The dashed ring isn't the outer edge of P's cloud, so "Q is inside it" doesn't mean "Q is inside P's charge". Compare pairs 2 and 3: the magenta circles are the same size, but the dashed rings aren't. Only Q's cloud has changed, so the ring can't be a property of P's cloud alone.

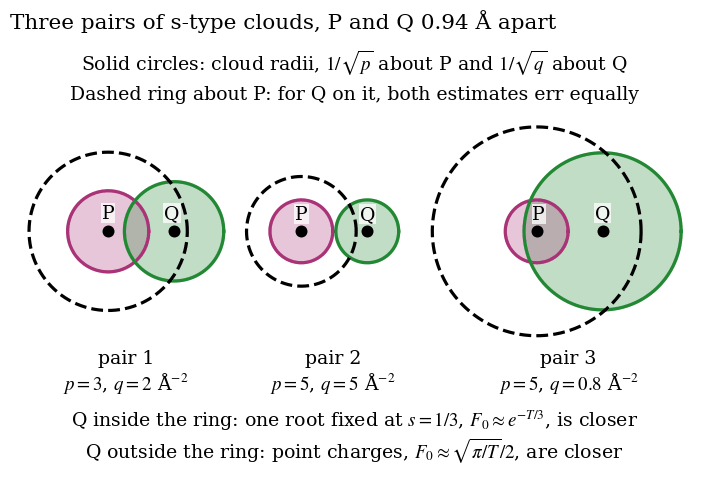

These are model Gaussian clouds with densities proportional to $e^{-pr^2}$ and $e^{-qr^2}$, each about its own centre. For given clouds, their repulsion is proportional to

$$F_0(T)=\int_0^1 e^{-Tt^2}\,dt,\qquad T=\frac{R^2}{1/p+1/q},$$

where $R$ is the distance PQ. The ring tells you which shortcut for $F_0$ to use.

**Point charges: Q outside the ring.** Find the one pair where this happens. This shortcut ignores the spread of the clouds and always gives too much repulsion.

**One fixed root: Q inside the ring.** This replaces $s=t^2$ by its plain average, 1/3. Because $e^{-Ts}$ is convex in $s$, the result is always too small.

Try both on pair 3:

$$T=\frac{0.94^2}{1/5+1/0.8}\approx0.61.$$

Point charges give $F_0\approx1.1$. That is impossible, since the integrand never exceeds 1 on an interval of length 1. The fixed root gives a reasonable 0.82.

**The average of the two: Q on the ring, or very near it.** One shortcut is too high and the other too low, and on the ring they miss by the same amount. Their average is therefore exact there. In all three pairs drawn, Q is far enough from the ring that the better single shortcut still beats the average.

So for a new pair, don't judge by whether the solid circles overlap. Square their two radii, add, multiply by 1.52 and take the root: that's the ring's radius. If one cloud is much wider than the other, the ring can reach Q even when the solid circles don't touch.